\section*{The dynamical step in a freely evolving superposition}

\textbf{Lecturer.} Two electrons of mass $m$ form a spin singlet in one dimension, between end points $x_L$ and $x_R$ where density and current vanish. The external potential is static. The premises are two real, orthonormal, spatially symmetric eigenstates $\Psi_0,\Psi_1$ with energies $E_0<E_1$, and real positive amplitudes with $c_0^2+c_1^2=1$. The state is
\begin{equation}
\Psi(t)=c_0\Psi_0e^{-iE_0t/\hbar}+c_1\Psi_1e^{-iE_1t/\hbar},\qquad \omega=\frac{E_1-E_0}{\hbar}.
\end{equation}
Define $n_{jk}(x)=2\int\Psi_j(x,x_2)\Psi_k(x,x_2)\,dx_2$. Squaring the state and integrating over $x_2$ gives
\begin{equation}
n(x,t)=\bar n(x)+2c_0c_1n_{01}(x)\cos\omega t,\qquad \bar n=c_0^2n_{00}+c_1^2n_{11}.
\label{eq:n}
\end{equation}
I assume that $n$ is smooth and positive between the end points.

\textbf{Student.} And the Kohn--Sham system? A density alone doesn't tell me which orbitals are occupied.

\textbf{Lecturer.} That is a further premise: the Kohn--Sham state is a singlet determinant with one doubly occupied orbital $\varphi$. Then $n=2|\varphi|^2$, so
\begin{equation}
\varphi=Re^{i\alpha},\qquad R=\sqrt{n/2},
\end{equation}
with a real phase $\alpha(x,t)$. The orbital obeys
\begin{equation}
i\hbar\,\partial_t\varphi=-\frac{\hbar^2}{2m}\partial_x^2\varphi+v_s\varphi .
\label{eq:ks}
\end{equation}
We ask which $v_s$ makes it carry the density \eqref{eq:n}.

\subsection*{Inverting the orbital equation}

\textbf{Student.} There are two unknown functions, $\alpha$ and $v_s$. One equation looks insufficient.

\textbf{Lecturer.} It is a complex equation, hence two real ones. With primes for $\partial_x$,
\begin{align}
\partial_t\varphi&=(\partial_tR+iR\,\partial_t\alpha)e^{i\alpha},\\
\varphi''&=\left(R''-R\alpha'^2+2iR'\alpha'+iR\alpha''\right)e^{i\alpha}.
\end{align}
Insert both in \eqref{eq:ks} and divide by $e^{i\alpha}$. The imaginary part is
\begin{equation}
\hbar\,\partial_tR=-\frac{\hbar^2}{2m}\left(2R'\alpha'+R\alpha''\right).
\end{equation}
Multiplication by $4R/\hbar$, with $n=2R^2$, turns it into
\begin{equation}
\partial_tn=-\partial_x\!\left(n\,\frac{\hbar\alpha'}{m}\right).
\label{eq:cont}
\end{equation}
The real part, divided by $R$, is
\begin{equation}
v_s=\frac{\hbar^2}{2m}\frac{R''}{R}-\hbar\,\partial_t\alpha-\frac{\hbar^2}{2m}\alpha'^2 .
\label{eq:vs}
\end{equation}

\textbf{Student.} Is the current in \eqref{eq:cont} the true current? Kohn--Sham theory promises me the density, not the current.

\textbf{Lecturer.} Here one dimension settles it. Both currents satisfy the continuity equation with the same $\partial_tn$, so their difference doesn't depend on $x$. Both vanish at $x_L$, so the difference is zero. Call the common current $j$ and the velocity $u=j/n$. Then
\begin{equation}
\hbar\alpha'=mu,\qquad \hbar\alpha(x,t)=\hbar\alpha(x_0,t)+m\int_{x_0}^{x}u(x',t)\,dx',
\end{equation}
where $x_0$ is a fixed reference point.

\textbf{Student.} Then the first term of \eqref{eq:vs} must be the adiabatic potential.

\textbf{Lecturer.} Let us show that. Define $v_s^{\mathrm{adia}}$ at time $t$ as the static potential in which two noninteracting electrons have the instantaneous $n(x,t)$ as their singlet ground-state density. Their common orbital is $R$, up to a constant phase. The stationary equation for $R$, solved for the potential, gives
\begin{equation}
v_s^{\mathrm{adia}}=\frac{\hbar^2}{2m}\frac{R''}{R}=\frac{\hbar^2}{2m}\frac{(\sqrt n)''}{\sqrt n},
\end{equation}
with the additive constant chosen so that the orbital energy is zero. Since $R$ has no node between the end points, it is the lowest bound orbital of this potential, by the node theorem in one dimension. Subtraction from \eqref{eq:vs} leaves
\begin{equation}
D\equiv v_s-v_s^{\mathrm{adia}}=-m\int_{x_0}^{x}\partial_tu\,dx'-\frac m2u^2+C(t).
\label{eq:D}
\end{equation}

\textbf{Student.} That $C(t)$ worries me. Couldn't I absorb a step into it?

\textbf{Lecturer.} No. $C(t)$ has no $x$ dependence and cancels in every difference $D(b,t)-D(a,t)$. The step is such a difference.

\subsection*{The instants of zero current}

\textbf{Lecturer.} Define
\begin{equation}
N_{01}(x)=\int_{x_L}^{x}n_{01}(x')\,dx'.
\end{equation}
It vanishes at $x_L$ by definition and at $x_R$ because $\Psi_0$ and $\Psi_1$ are orthogonal. From \eqref{eq:n}, $\partial_tn=-2c_0c_1\omega n_{01}\sin\omega t$. Integrating $\partial_xj=-\partial_tn$ from $x_L$ gives
\begin{equation}
j(x,t)=2c_0c_1\omega N_{01}(x)\sin\omega t .
\label{eq:j}
\end{equation}
The current therefore vanishes everywhere at $t_k=k\pi/\omega$ with integer $k$, where $\cos\omega t_k=(-1)^k$.

\textbf{Student.} Now I object. At $t_k$ nothing flows, and $\partial_tn=0$ everywhere. The orbital is real up to a constant phase, just like a ground-state orbital. Why isn't the adiabatic potential correct at that instant?

\textbf{Lecturer.} Because a vanishing velocity doesn't imply a vanishing acceleration. The product rule gives
\begin{equation}
\partial_tu=\frac{\partial_tj}{n}-\frac{j\,\partial_tn}{n^2}.
\end{equation}
At $t_k$ the second term is zero, while \eqref{eq:j} gives $\partial_tj=2c_0c_1\omega^2N_{01}\cos\omega t_k$. The term $u^2$ in \eqref{eq:D} is zero as well. Hence, for $a<b$,
\begin{equation}
\boxed{D(b,t_k)-D(a,t_k)=-2mc_0c_1\omega^2\cos(\omega t_k)\int_a^b\frac{N_{01}(x)}{n(x,t_k)}\,dx}
\label{eq:step}
\end{equation}
In atomic units for free electrons $m=1$ and the mass disappears from the formula.

\textbf{Student.} You call this a step. I see an integral.

\textbf{Lecturer.} Look at its integrand. Suppose that across a density minimum, for $a\le x\le b$, $N_{01}$ keeps one sign, $|N_{01}|\ge N_*>0$ and $n\le\eta$. Then
\begin{equation}
|D(b,t_k)-D(a,t_k)|\ge 2mc_0c_1\omega^2\,\frac{N_*(b-a)}{\eta}.
\end{equation}
With the other quantities held fixed, a lower density forces a higher step. The condition on $N_{01}$ matters: where $N_{01}$ is zero, the slope of $D$ is zero, however small the positive density is.

\textbf{Student.} And the alternating sign? The density in the denominator also changes between $t_k$ and $t_{k+1}$.

\textbf{Lecturer.} It stays positive. If $N_{01}$ keeps one sign on $[a,b]$, so does the integral, and the factor $(-1)^k$ reverses the step. The two magnitudes may differ, because $n(x,t_k)$ and $n(x,t_{k+1})$ differ.

\textbf{Student.} Could a local functional of $n$ and its time derivatives at the point $x$ supply the slope?

\textbf{Lecturer.} At $t_k$ we have $\partial_t^2n=-2c_0c_1\omega^2n_{01}\cos\omega t_k$. Equation \eqref{eq:step} can thus be written
\begin{equation}
D(b,t_k)-D(a,t_k)=m\int_a^b\frac{dx}{n(x,t_k)}\int_{x_L}^{x}\partial_t^2n(x',t_k)\,dx'.
\label{eq:nonlocal}
\end{equation}
Change $\partial_t^2n$ by adding an amount near the left end and subtracting the same amount near the right end, with $n$ fixed. Its total integral stays zero. At a point between the two regions, $n$ and $\partial_t^2n$ are unchanged, yet the inner integral and hence the slope of $D$ have changed. The dependence on $\partial_t^2n$ is nonlocal in space.

\subsection*{A two-electron quantum well}

\textbf{Student.} Give me interacting electrons, and a well that isn't harmonic.

\textbf{Lecturer.} Take a model semiconductor well with hard walls at $x=0$ and $x=L$ and zero potential between them. Its one-electron orbitals and levels are
\begin{equation}
\phi_q=\sqrt{\frac2L}\sin\frac{q\pi x}{L},\qquad \varepsilon_q=\frac{\pi^2\hbar^2q^2}{2mL^2},\qquad q=1,2,3,\dots
\end{equation}
The first two spacings are in the ratio $3:5$, so the well is anharmonic. The assumed interaction is an impenetrable contact repulsion: $\Psi=0$ at $x_1=x_2$. Two symmetric eigenstates are
\begin{align}
\Psi_0&=\frac{\operatorname{sgn}(x_2-x_1)}{\sqrt2}\left[\phi_1(x_1)\phi_2(x_2)-\phi_2(x_1)\phi_1(x_2)\right],\\
\Psi_1&=\frac{\operatorname{sgn}(x_2-x_1)}{\sqrt2}\left[\phi_1(x_1)\phi_3(x_2)-\phi_3(x_1)\phi_1(x_2)\right].
\end{align}

\textbf{Student.} A sign function inside an eigenstate? That looks like a kink.

\textbf{Lecturer.} It is a kink at contact, which the impenetrable repulsion permits. For either order of the electrons the function solves the free two-particle equation, it vanishes at contact and at the walls, and it is symmetric under exchange. The energies are $\varepsilon_1+\varepsilon_2$ and $\varepsilon_1+\varepsilon_3$, so
\begin{equation}
\hbar\omega=\varepsilon_3-\varepsilon_2=\frac{5\pi^2\hbar^2}{2mL^2}.
\label{eq:omega}
\end{equation}
In the densities the sign function is squared to one. Orthonormality of the orbitals then gives $n_{00}=\phi_1^2+\phi_2^2$, $n_{11}=\phi_1^2+\phi_3^2$ and $n_{01}=\phi_2\phi_3$. At $t_k$,
\begin{equation}
n=\phi_1^2+\left[c_0\phi_2+(-1)^kc_1\phi_3\right]^2,
\end{equation}
which is positive between the walls because $\phi_1$ is.

\textbf{Student.} Does the contact condition spoil the continuity equation?

\textbf{Lecturer.} We can compute the current directly. The state is the sign function times a determinant of $\phi_1$ and $\chi=c_0\phi_2e^{-i\varepsilon_2t/\hbar}+c_1\phi_3e^{-i\varepsilon_3t/\hbar}$. The derivative of the sign function acts at contact, where the determinant is zero, so it adds nothing. The real orbital $\phi_1$ carries no current, and $\chi$ carries
\begin{equation}
j=\frac{\hbar}{m}c_0c_1\sin\omega t\left(\phi_3\phi_2'-\phi_2\phi_3'\right).
\end{equation}
With $\phi_q''=-2m\varepsilon_q\phi_q/\hbar^2$, its derivative is $2c_0c_1\omega\phi_2\phi_3\sin\omega t=-\partial_tn$. Continuity holds, and $j$ vanishes at the walls.

Now set $\theta=\pi x/L$ and $y=\cos\theta$. Integrating $n_{01}$ from the left wall gives
\begin{equation}
N_{01}=\frac1\pi\left(\sin\theta-\frac{\sin5\theta}{5}\right)=\frac{4}{5\pi}\sin^3\theta\,(1+4y^2),
\end{equation}
where $\sin5\theta=16\sin^5\theta-20\sin^3\theta+5\sin\theta$ was used. It is positive between the walls. Since $\sin2\theta=2y\sin\theta$ and $\sin3\theta=(4y^2-1)\sin\theta$,
\begin{equation}
n(x,t_k)=\frac2L\sin^2\theta\left\{1+\left[2c_0y+(-1)^kc_1(4y^2-1)\right]^2\right\}.
\end{equation}
In the quotient $N_{01}/n$ one factor $\sin\theta$ remains. With $dx=L\,d\theta/\pi$ and $\sin\theta\,d\theta=-dy$, and with $m\omega L^2=5\pi^2\hbar/2$ from \eqref{eq:omega}, equation \eqref{eq:step} becomes
\begin{equation}
D(b,t_k)-D(a,t_k)=-(-1)^k\,2c_0c_1\hbar\omega\int_{\cos(\pi b/L)}^{\cos(\pi a/L)}\frac{(1+4y^2)\,dy}{1+\left[2c_0y+(-1)^kc_1(4y^2-1)\right]^2}.
\label{eq:model}
\end{equation}

\textbf{Student.} Is the step from wall to wall the same size at $t_0$ and $t_1$?

\textbf{Lecturer.} In this mirror-symmetric well, yes. For $a=0$ and $b=L$ the limits are $-1$ and $1$. The substitution $y\to-y$ turns the integral for even $k$ into that for odd $k$. The total step reverses its sign and keeps its magnitude.

\subsection*{Numbers}

\textbf{Lecturer.} Let the width be 10 nm, the excited-state weight $c_1^2=$ 0.5, and the assumed effective mass 0.1 free-electron masses. Then $\hbar\omega=$ 188 meV, and successive instants of zero current are 11.0 fs apart.

At $t_0=0$ the density has a minimum at $x=$ 3.88 nm, between maxima at 2.05 nm and 5.58 nm. Equation \eqref{eq:model} gives these changes of $D$:
\begin{center}
\begin{tabular}{lr}
Interval at $t_0$ & Change of $D$ (meV)\\
\hline
left wall to left maximum & −17.7\\
left maximum to right maximum & −182\\
right maximum to right wall & −325\\
wall to wall & −525
\end{tabular}
\end{center}

\textbf{Student.} The largest share isn't at the minimum. Doesn't that contradict you?

\textbf{Lecturer.} It follows from the integrand $N_{01}/n$. The magnitude of the slope of $D$ is 21.1 meV/nm at the left maximum, 80.7 meV/nm at the minimum and 37.4 meV/nm at the right maximum. The potential difference is steeper at the minimum than at either neighbouring maximum, and that is the step across the minimum. At $x/L=$ 0.8, on the flank towards the right wall, the density is lower than at the minimum, and the slope has the larger magnitude 126 meV/nm.

\textbf{Student.} And half a period later?

\textbf{Lecturer.} At $t_1$ the density is the mirror image, with its minimum at 6.12 nm. Between the mirrored maxima $D$ changes by 182 meV, and from wall to wall by 525 meV. Both steps have reversed their sign, as \eqref{eq:model} requires.

Where in the well does $D$ build up at the two instants? The plot shows $D(x,t_k)-D(0,t_k)$ for $k=0$ and $k=1$, with the width 10 nm, $c_1^2=$ 0.5 and the effective mass of 0.1 free-electron masses held fixed. Each curve steepens around its own density minimum and is steeper still on one outer flank, towards the right wall at $t_0$ and towards the left wall at $t_1$.

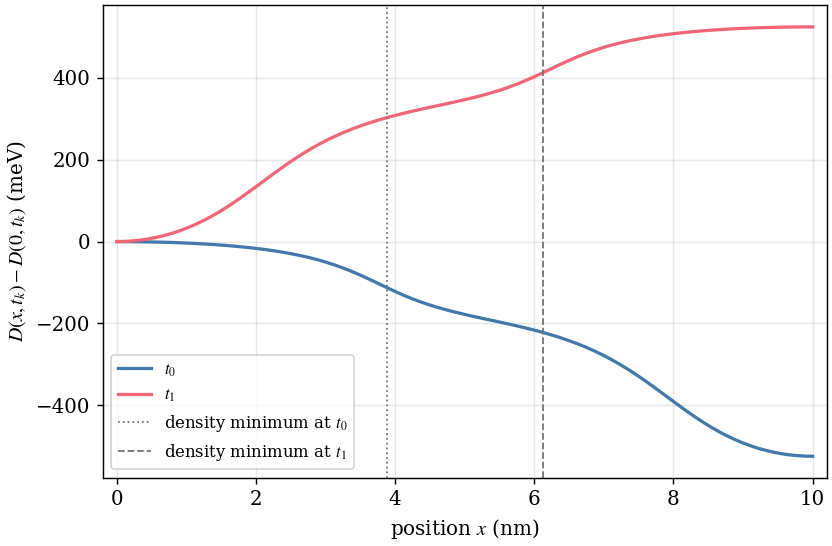

